Dear colleague,

Whether silylene leaves a thick edge or a thick centre on your wafers depends on two supplies: what the annulus makes per unit of tube wall, and what the gap makes per unit of wafer face. Diffusion enters the comparison as well. Here is the derivation, from premises to a worked case.

PREMISES AND NOTATION

1. Wafers of radius Rw and zero thickness stand coaxially in a tube of radius Rt > Rw, with equal gaps d. The stack is periodic, and each gap is symmetric about its midplane. Rims therefore have no area, and no net axial transport links one gap to the next.

2. Silylene, SiH₂, forms from silane at a uniform rate G per unit volume. It moves by diffusion with constant coefficient D. Bulk flow and gas-phase loss of silylene are left out, and the state is steady.

3. Silylene is lost on wafers and tube wall alike with flux k·c, where c is its number density at the surface and k > 0 is a velocity. Each molecule lost leaves one silicon atom in the film. "Thickness" below means this silylene-borne part of the film, with the same atomic density everywhere.

4. Inside a gap, the net supply of silylene (formation plus radial diffusion) is taken as uniform across the gap at each radius r. This is the closure of the model.

Let z run from −d/2 to d/2 between two wafers, and let C(r) be the average of c over z. A prime means d/dr.

STEP 1. FROM GAP AVERAGE TO WAFER FLUX

Call the net supply in premise 4 S(r). Across the gap, D ∂²c/∂z² = −S. With symmetry about z = 0 and surface density c_s at both wafers,

c = c_s + (S/2D)(d²/4 − z²).

Each wafer face receives half the supply, so its flux is N = S·d/2 = k·c_s. The average of d²/4 − z² over the gap is d²/6. Hence

C = c_s + S·d²/(12D) = N/k + N·d/(6D).

This gives

N = K·C, with 1/K = 1/k + d/(6D).   (1)

The two terms are the resistances of surface reaction and of diffusion across the gap.

STEP 2. THE GAP, r < Rw

Average the steady diffusion equation over z. The two wafer faces remove (2/d)·N per unit volume, so

(D/r)(r C′)′ − (2/d)·K·C + G = 0.   (2)

A constant solution is C₀ = (d/2)·G/K. The solutions of the homogeneous equation are modified Bessel functions of order zero, and the one finite at r = 0 is I₀. Therefore

C(r) = C₀ + A·I₀(κr), with κ² = (2/d)·K/D.   (3)

The sign of A decides the direction of the profile. Since I₀′ = I₁ and I₁ is positive for positive argument, N = K·C rises steadily from centre to edge if A > 0, falls steadily if A < 0, and is flat if A = 0.

STEP 3. THE ANNULUS, Rw < r < Rt

Average over the same length d. By periodicity the axial fluxes at the two ends cancel, which leaves

(−D r C′)′ = G·r.

Let J = −D·C′(Rw) be the mean outward flux at the wafer edge. One integration gives

−D r C′ = Rw·J + G(r² − Rw²)/2.   (4)

At the tube wall the outward flux −D·C′ equals k·C. Setting r = Rt in (4) and dividing by k·Rt,

C(Rt) = Rw·J/(k·Rt) + G·L/(2k), with L = (Rt² − Rw²)/Rt.   (5)

Now divide (4) by D·r and integrate from Rw to Rt:

C(Rw) − C(Rt) = (Rw·J/D) ln(Rt/Rw) + G·B/(2D),   (6)

where

B = ∫ (r − Rw²/r) dr from Rw to Rt = (Rt² − Rw²)/2 − Rw² ln(Rt/Rw).

Adding (5) and (6),

C(Rw) = Rw·J·[1/(k·Rt) + ln(Rt/Rw)/D] + (G/2k)(L + k·B/D).   (7)

STEP 4. JOINING THE TWO REGIONS

Density and radial flux are continuous at r = Rw, and so are their averages over z. From (3), J = −D·A·κ·I₁(κRw). Also, by (1),

C₀ = (d/2)·G/K = (G/2k)[d + k·d²/(6D)].

Put both into (7), and equate it to C₀ + A·I₀(κRw). Collecting the terms in A gives

A = G(Λ − E)/(2k·M),   (8)

with

Λ = L + k·B/D,
E = d + k·d²/(6D),
M = I₀(κRw) + κRw·I₁(κRw)·[D/(k·Rt) + ln(Rt/Rw)].

Every term of M is positive, because Rt > Rw. The sign of A is therefore the sign of Λ − E.

RESULT

Under the four premises, the film is

edge-thick if Λ > E,
centre-thick if Λ < E,
flat if Λ = E.

Written out, the deciding quantity is

Λ − E = [(Rt² − Rw²)/Rt − d] + (k/D)(B − d²/6).   (9)

The first bracket is the volume-to-surface comparison. Per gap, the annulus has volume π(Rt² − Rw²)d and wall area 2πRt·d, a ratio of L/2. The space between two wafers has volume πRw²·d and wafer area 2πRw², a ratio of d/2. If k/D tends to zero at fixed dimensions, the second term of (9) vanishes, and the criterion becomes L > d for a thick edge, L < d for a thick centre and L = d for a flat film.

WHAT DIFFUSION DOES TO THE SIMPLE RULE

For finite k/D, one half of the volume-to-surface rule survives intact: L ≥ d implies a thick edge.

To prove it, look at the integrand of B, f(r) = r − Rw²/r. It is zero at Rw and equals L at Rt. Its second derivative, −2Rw²/r³, is negative, so f lies above its chord and

B > L(Rt − Rw)/2.

Moreover L = (Rt − Rw)(1 + Rw/Rt) < 2(Rt − Rw), and therefore B > L²/4. If L ≥ d, then B > d²/4 > d²/6. In (9) the first bracket is then not negative and the second term is positive, so Λ > E.

In particular, L = d gives an edge-thick film at any finite k/D, not a flat one. Silylene made in the annulus needs a density difference to reach the tube wall, and this raises the density at the wafer edge.

The other half needs a condition. Suppose L < d:

• If B ≤ d²/6, the film is centre-thick for every k/D.
• If B > d²/6, the film is centre-thick for k/D below (d − L)/(B − d²/6), flat at that value, and edge-thick above it.

THE SIZE OF THE EFFECT

Insert (8) into (3) and take the ratio of wafer fluxes at r = Rw and r = 0. Both G and K cancel as common factors:

edge/centre = [E + (Λ − E)·I₀(κRw)/M] / [E + (Λ − E)/M].   (10)

This is the ratio of silylene-borne thicknesses after any deposition time under steady conditions.

ILLUSTRATION: SILYLENE WITH A WIDE ANNULUS

Take a model polysilicon reactor fed with silane, with Rw = 75 mm, Rt = 120 mm and d = 5 mm. For silylene I assume D = 0.2 m²/s and k = 10 m/s. The numbers below belong to this model.

First, the closure. Without formation, the gap equation has the solutions I₀(λr)cos(λz), and the wafer condition demands λ tan(λd/2) = k/D. The smallest positive root is λ = 138.54 m⁻¹, while (3) gives κ = 138.56 m⁻¹. The closure thus reproduces the slowest radial decay in the gap to within 0.016 percent.

Next, the two lengths to be compared:

L = 73.1 mm
B = 1740 mm²
k·B/D = 87.2 mm
Λ = 160 mm
E = 5.21 mm

Since L > d, the volume-to-surface comparison already settles the sign, and Λ > E confirms it: the film is edge-thick. In this wide annulus the diffusion term k·B/D is larger than L itself, so it contributes more than half of Λ.

For the size, κRw = 10.4 and M/I₀(κRw) = 7.29. Equation (10) then gives

edge/centre = 5.08.

The silylene-borne film at the wafer edge is 5.08 times as thick as at the centre, and the length 1/κ that sets its decay inward from the edge is 7.22 mm.

The gap d is varied in the plot of edge/centre from (10), for three narrower tubes with Rt = 80, 85 and 90 mm, while Rw = 75 mm, D = 0.2 m²/s and k = 10 m/s are held fixed. Each film passes from edge-thick to centre-thick as the gap widens, and a wider tube moves the crossing to a larger gap. For Rt = 90 mm the curve is still above 1 at d = L, so the flat film needs a wider gap than the volume-to-surface rule predicts.

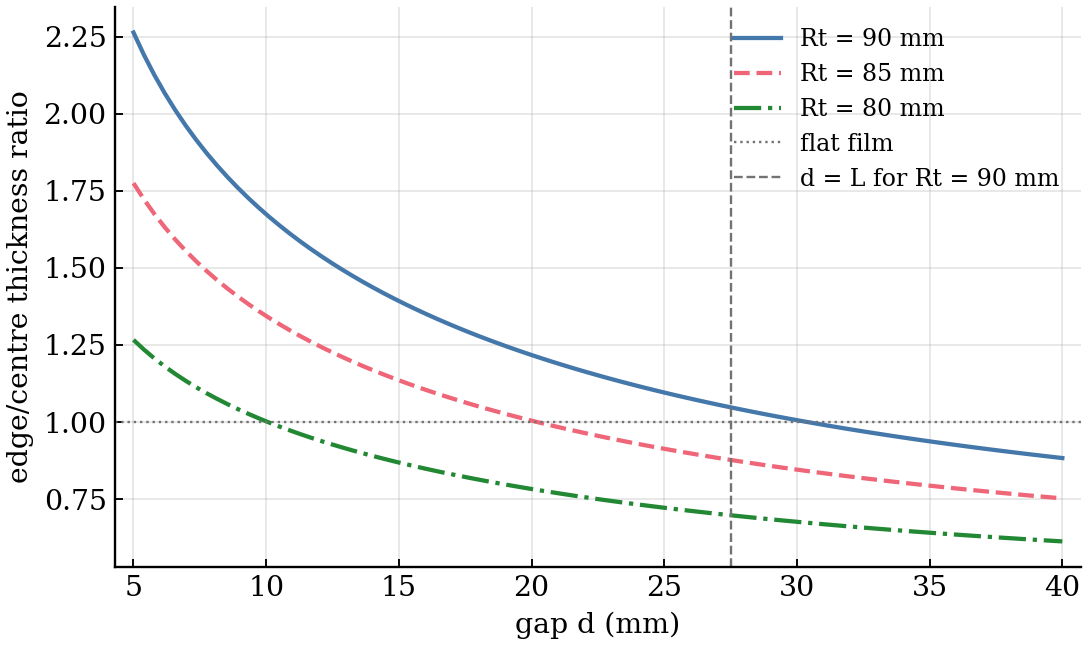

